# Energy normalisation of a Dirac continuum wave from solver output

A radial solver started at the nucleus returns a continuum wave with an arbitrary scale, while a transition rate needs a wave of definite normalisation. The problem is to infer the asymptotic amplitude and phase of a photoelectron wave from a few rounded samples, to turn the amplitude into a normalisation factor and a partial cross section, and to find the standard error of each.

## Model and conventions

Take an isolated hydrogen atom, as a model of one in a process plasma, with a fixed point nucleus of charge number $Z=1$. A photon lifts the electron from the $1s_{1/2}$ state into the continuum with kinetic energy $T$ = 10 eV.

Formulas use $\hbar=c=1$ unless these constants are shown. With the electron mass $m$, the fine-structure constant $\alpha$ and the Bohr radius $a_0=1/(m\alpha)$, define

$$E=m+T,\qquad p=\sqrt{E^2-m^2},\qquad v=\frac{dE}{dp}=\frac pE,\qquad \lambda=\sqrt{\frac{E-m}{E+m}}=\frac{p}{E+m}.$$

The potential energy is $V=-\zeta/r$ with $\zeta=Z\alpha$. The spinor has upper component $P\,\Omega_{\kappa m_j}/r$ and lower component $iQ\,\Omega_{-\kappa m_j}/r$, and the spinor harmonics obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m_j}=-\Omega_{-\kappa m_j}$. The radial Dirac equations are then

$$\frac{dP}{dr}=-\frac{\kappa}{r}P+(E+m-V)\,Q,\qquad \frac{dQ}{dr}=\frac{\kappa}{r}Q-(E-m-V)\,P. \tag{1}$$

We take $P$ and $Q$ real and regular at the origin. For $\zeta<|\kappa|$ both start as $r^\gamma$, with $\gamma=\sqrt{\kappa^2-\zeta^2}$ and $Q/P\to(\gamma+\kappa)/\zeta$. The channel studied is $p_{3/2}$, for which $\kappa=-2$.

## The data

The solver starts from $P=b\,(r/a_0)^\gamma$ with the arbitrary choice $b$ = 5, so its $P$ and $Q$ are pure numbers. The following samples were made for this exercise and rounded in steps of $q$ = 0.0001.

| $r/a_0$ | $P$ | $Q$ |
|---|---|---|
| 150 | 4.0545 | 0.0084 |
| 200 | 0.9502 | 0.0151 |
| 250 | -3.0086 | 0.0122 |

A further datum, also made for the exercise, is the dipole integral of this unnormalised wave with the ground state:

$$D=\int_0^\infty (P_bP+Q_bQ)\,r\,dr .$$

Its value is 4.40 $a_0^{3/2}$, rounded in steps of $q_D$ = 0.01 $a_0^{3/2}$. The ground state has unit norm and energy $m\gamma_b$, with $\gamma_b=\sqrt{1-\zeta^2}$, $P_b\propto r^{\gamma_b}e^{-\zeta mr}$ and $Q_b=-\sqrt{(1-\gamma_b)/(1+\gamma_b)}\,P_b$.

The unknowns are the amplitude $A$ and the phase constant $\phi$ that the wave reaches at infinite radius. The energy, the nuclear charge and the radii are treated as free of error.

## Step 1: amplitude and phase from one sample

Introduce a local amplitude $a(r)$ and a local phase $\theta(r)$ by

$$P=a\cos\theta,\qquad Q=-\lambda a\sin\theta . \tag{2}$$

One row of the table then gives $a=\sqrt{P^2+Q^2/\lambda^2}$ and fixes $\theta$ modulo $2\pi$. Define the scaled radius $x=pr$, the Coulomb parameters $\eta=\zeta E/p$ and $\xi=\zeta m/p$, and two oscillating functions:

$$f=\xi\cos2\theta+\kappa\sin2\theta,\qquad g=\xi\sin2\theta-\kappa\cos2\theta .$$

They satisfy $df/d\theta=-2g$, $dg/d\theta=2f$ and $f^2+g^2=K$, where $K=\kappa^2+\xi^2$. Insert (2) into (1) and use $1/\lambda+\lambda=2E/p$ and $1/\lambda-\lambda=2m/p$. Solving for the two derivatives gives

$$\frac{d\ln a}{dx}=\frac gx,\qquad \frac{d\theta}{dx}=1+\frac{\eta+f}{x}. \tag{3}$$

The term $\eta/x$ integrates to a logarithmic phase, while $f$ and $g$ put a ripple on the phase and the amplitude. To remove the leading ripple, form two combinations whose derivatives follow from (3):

$$\frac{d}{dx}\left[\ln a+\frac{f}{2x}\right]=-\frac{\eta g+fg+f/2}{x^2},$$

$$\frac{d}{dx}\left[\theta-x-\eta\ln2x-\frac{g+K}{2x}\right]=-\frac{\eta f+(f^2-g^2)/2-g/2}{x^2}.$$

Both numerators are sums of sines and cosines of $2\theta$ and $4\theta$ with no constant term. Because $d\theta/dx\to1$, an integration by parts shows that the integrals of the right sides from $x$ to infinity are of order $x^{-2}$. The brackets therefore tend to constants, which define $\ln A$ and $\phi$:

$$\ln A=\ln a+\frac{f}{2x}+O(x^{-2}),\qquad \phi=\theta-x-\eta\ln2x-\frac{g+K}{2x}+O(x^{-2}). \tag{4}$$

Equations (4) are the inversion formulas. They also show that at large radius $a\to A$ and $\theta$ approaches

$$\Theta=pr+\eta\ln2pr+\phi .$$

## Step 2: the amplitude that energy normalisation requires

Take two regular solutions with the same $\kappa$ and with energies $E_1$ and $E_2$. When (1) is used to differentiate their Wronskian, the terms in $\kappa$, $m$ and $V$ cancel:

$$\frac{d}{dr}(P_1Q_2-Q_1P_2)=(E_1-E_2)(P_1P_2+Q_1Q_2).$$

The Wronskian vanishes at the origin. Integrating to a radius $R$ and inserting (2) expresses the overlap through the amplitudes and phases at $R$:

$$\int_0^R(P_1P_2+Q_1Q_2)\,dr=\frac{a_1a_2}{2}\left[(\lambda_1+\lambda_2)\frac{\sin(\theta_1-\theta_2)}{E_1-E_2}+\frac{\lambda_1-\lambda_2}{E_1-E_2}\sin(\theta_1+\theta_2)\right].$$

To take $R\to\infty$, let the starting coefficient depend smoothly on energy, multiply by a smooth test function confined to a finite interval above $m$, and integrate over $E_1$. The second term has a finite coefficient at $E_1=E_2$ and oscillates ever faster, so it drops out by the Riemann–Lebesgue lemma.

In the first term put $t=\theta_1-\theta_2$. Since $\partial\theta/\partial E=R/v+O(\ln R)$, the variable $t$ increases with $E_1$ at large $R$, and the contribution comes from a shrinking interval around $E_2$. There $dE_1/(E_1-E_2)\to dt/t$, and the integral of $\sin t/t$ over the real line is $\pi$. Hence

$$\int_0^\infty(P_1P_2+Q_1Q_2)\,dr=\pi\lambda A^2\,\delta(E_1-E_2). \tag{5}$$

Neither the logarithmic phase nor $\phi$ appears in this coefficient. Normalisation to $\delta(E_1-E_2)$ requires the squared amplitude $1/(\pi\lambda)$, so the energy-normalised functions behave at large radius as

$$\boxed{P_E\simeq\sqrt{\frac{E+m}{\pi p}}\,\cos\Theta,\qquad Q_E\simeq-\sqrt{\frac{E-m}{\pi p}}\,\sin\Theta .} \tag{6}$$

Because $\delta(p_1-p_2)=v\,\delta(E_1-E_2)$, normalisation to $\delta(p_1-p_2)$ multiplies both functions by $\sqrt v$. The amplitude of the upper component then becomes $\sqrt{(E+m)/(\pi E)}$.

With the constants restored, the solver output is converted to energy normalisation by

$$P_E=NP,\qquad Q_E=NQ,\qquad N=\frac{1}{A\sqrt{\pi\hbar c\,\lambda}} . \tag{7}$$

## Step 3: how rounding errors carry through

Assume that the rounding errors are independent and uniformly distributed over one step. Each table entry then has the standard error $\epsilon=q/\sqrt{12}$, and $D$ has $s_D=q_D/\sqrt{12}$.

Linearising (2) gives the response of the local quantities to errors $\Delta P$ and $\Delta Q$:

$$\Delta\ln a=\frac1a\left(\cos\theta\,\Delta P-\sin\theta\,\frac{\Delta Q}{\lambda}\right),\qquad \Delta\theta=-\frac1a\left(\sin\theta\,\Delta P+\cos\theta\,\frac{\Delta Q}{\lambda}\right).$$

Linearising (4) gives $\Delta\ln A=\Delta\ln a-(g/x)\,\Delta\theta$ and $\Delta\phi=(1-f/x)\,\Delta\theta$. Independent contributions add in quadrature, so the standard errors $s_A$ of $\ln A$ and $s_\phi$ of $\phi$ from one row are

$$s_A=\frac{\epsilon}{a}\sqrt{\left(\cos\theta+\frac gx\sin\theta\right)^2+\frac1{\lambda^2}\left(\sin\theta-\frac gx\cos\theta\right)^2},$$

$$s_\phi=\frac{\epsilon}{a}\left|1-\frac fx\right|\sqrt{\sin^2\theta+\frac{\cos^2\theta}{\lambda^2}} . \tag{8}$$

An error in $Q$ enters with the extra factor $1/\lambda$, which is 320 at this energy. With equal rounding steps for $P$ and $Q$, a sample near an extremum of $P$ thus gives the smaller amplitude error, and a sample near a node of $P$ gives the smaller phase error. If $Q$ were rounded in steps of $\lambda q$ instead, both errors would be $\epsilon/a$ at leading order in $1/x$, whatever the phase.

The rows are combined with inverse-variance weights. For $y=\ln A$ or $y=\phi$, with row values $y_i$ and errors $s_i$,

$$\bar y=\frac{\sum_i y_i/s_i^2}{\sum_i 1/s_i^2},\qquad \bar s=\Big(\sum_i 1/s_i^2\Big)^{-1/2}. \tag{9}$$

By (7), $\Delta N/N=-\Delta\ln A$, so $\bar s_A$ is also the relative standard error of $N$.

## Step 4: the inferred parameters

The given energy fixes $pa_0$ = 0.8573177, $\lambda$ = 0.0031280, $\eta$ = 1.16645 and $\xi$ = 1.16643. Applying (2), (4) and (8) to each row gives the following values. Angles are in radians, with $\theta$ taken between $-\pi$ and $\pi$ and $\phi$ reduced to the interval from $0$ to $2\pi$.

| $r/a_0$ | $a$ | $\theta$ | $A$ | $s_A$ (%) | $\phi$ | $s_\phi$ |
|---|---|---|---|---|---|---|
| 150 | 4.8632 | -0.5850 | 4.9068 | 0.10 | 2.5541 | 0.0016 |
| 200 | 4.9199 | -1.3764 | 4.9153 | 0.18 | 2.5543 | 0.0004 |
| 250 | 4.9258 | -2.2279 | 4.9002 | 0.15 | 2.5540 | 0.0012 |

The first row has the smallest $|\sin\theta|$ and carries the most weight for the amplitude. The second has the smallest $|\cos\theta|$ and carries the most weight for the phase. In the first row the correction $f/(2x)$ is 0.89 %, so taking the local amplitude $a$ for $A$ would cause a shift of more than five standard errors.

The weighted means (9) are

- $A$ = 4.9065 ± 0.0038,
- $\phi$ = 2.55423 ± 0.00034 rad.

According to (6), the energy-normalised wave must reach the amplitude 0.7181 $(\mathrm{eV\,nm})^{-1/2}$ in $P_E$ and 0.002246 $(\mathrm{eV\,nm})^{-1/2}$ in $Q_E$. The factor (7) that brings the solver output to this scale is

- $N$ = 0.14636 ± 0.00011 $(\mathrm{eV\,nm})^{-1/2}$.

## Step 5: the partial cross section

Treat the light to first order in the electric-dipole approximation, in the length form and polarised along $z$. The photon energy is $\omega=E-m\gamma_b$, here 23.61 eV. Energy-normalised final states carry the density of states within their normalisation, so Fermi's golden rule gives the cross section $4\pi^2\alpha\omega\,|\langle E,\kappa,m_j|z|1s_{1/2},m_j\rangle|^2$.

For either value $m_j=\pm1/2$, the squared matrix element of $z/r$ between $\Omega_{-1,m_j}$ and $\Omega_{-2,m_j}$ is $2/9$. This is the product of the orbital factor $1/3$ and the squared Clebsch–Gordan coefficient $2/3$. The lower components have the same angular element, because $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $z/r$ and squares to one. Therefore

$$\sigma_{3/2}=\frac{8\pi^2\alpha}{9}\,\omega\,N^2D^2,\qquad \frac{s_\sigma}{\sigma_{3/2}}=2\sqrt{\bar s_A^{\,2}+\left(\frac{s_D}{D}\right)^2}. \tag{10}$$

The error formula follows from $\sigma_{3/2}\propto(D/A)^2$ and the independence of the two errors. The same ratio shows that the arbitrary starting coefficient $b$ cancels.

The relative errors are 0.077 % for $A$ and 0.066 % for $D$. The partial cross section is $\sigma_{3/2}$ = 9.287 × 10⁻¹⁹ cm², with a relative standard error of 0.20 %.

## Check against the generating solution

The complex function $u=P-iQ/\lambda=ae^{i\theta}$ combines the two equations (3) into

$$\frac{du}{dx}=i\left(1+\frac\eta x\right)u-\frac{\kappa-i\xi}{x}\,u^* .$$

Its regular solution with the solver's starting values is expressed through Kummer's confluent hypergeometric function:

$$u=C\,x^\gamma e^{ix}\,{}_1F_1(\gamma-i\eta;\,2\gamma+1;\,-2ix),\qquad C=\frac{b}{(pa_0)^\gamma}\left[1-i\,\frac{\gamma+\kappa}{\zeta\lambda}\right].$$

The data were made by evaluating this solution and its dipole integral and then rounding. The large-argument expansion of Kummer's function gives the generating parameters:

$$Ae^{i\phi}=C\,\frac{\Gamma(2\gamma+1)}{2^\gamma\,\Gamma(\gamma+1+i\eta)}\,e^{-\pi\eta/2}\,e^{-i\pi\gamma/2}.$$

They are $A$ = 4.9048 and $\phi$ = 2.55471 rad, and with the unrounded $D$ equation (10) yields 9.284 × 10⁻¹⁹ cm². All three inferred values lie within three standard errors of these. Applied to the unrounded samples, (4) misses $\ln A$ and $\phi$ by less than a fifth of the corresponding standard error in every row, which bounds the omitted $O(x^{-2})$ terms for these data.

The radius in the plot runs over values much smaller than those of the samples, so that the ripple is easy to see, with $T$ = 10 eV, $\kappa=-2$ and $b$ = 5 held fixed. The local amplitude $a$ of the unrounded solution oscillates about the generating $A$, and its ripple dies away only as $1/x$. The estimate $a\,e^{f/(2x)}$ from (4) removes this leading ripple and stays much closer to $A$, with a remainder of order $x^{-2}$.

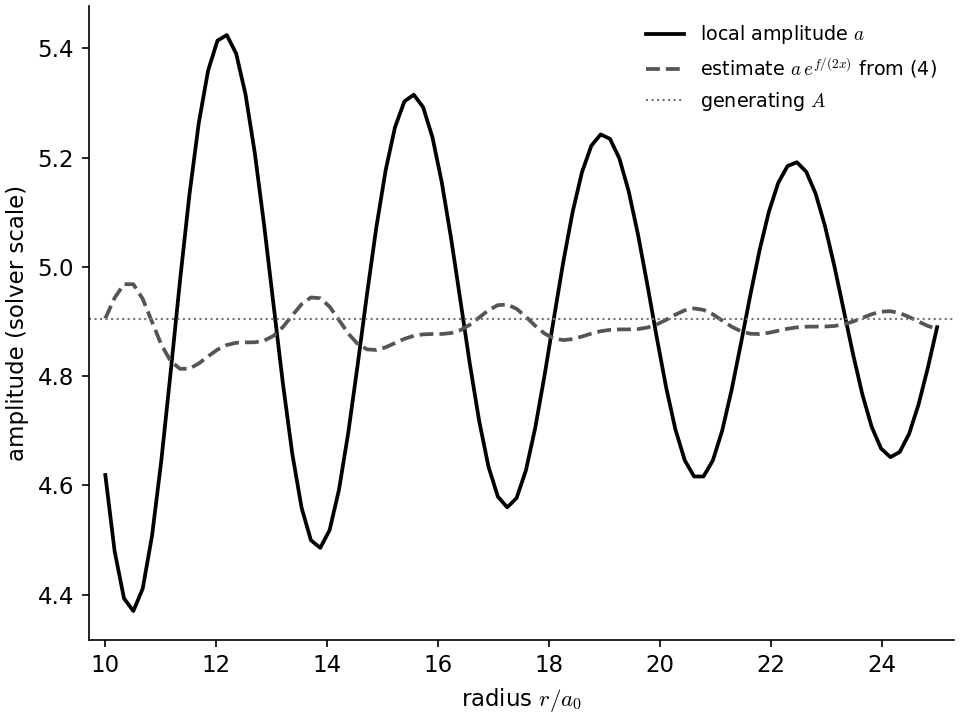

The normalisation (6) holds for one electron with $E>m$ in the field of a fixed point charge with $\zeta<|\kappa|$. The inversion (4) adds the premise $x\gg K$, the errors (8) and (9) add small independent rounding errors, and the cross section (10) adds first-order dipole coupling.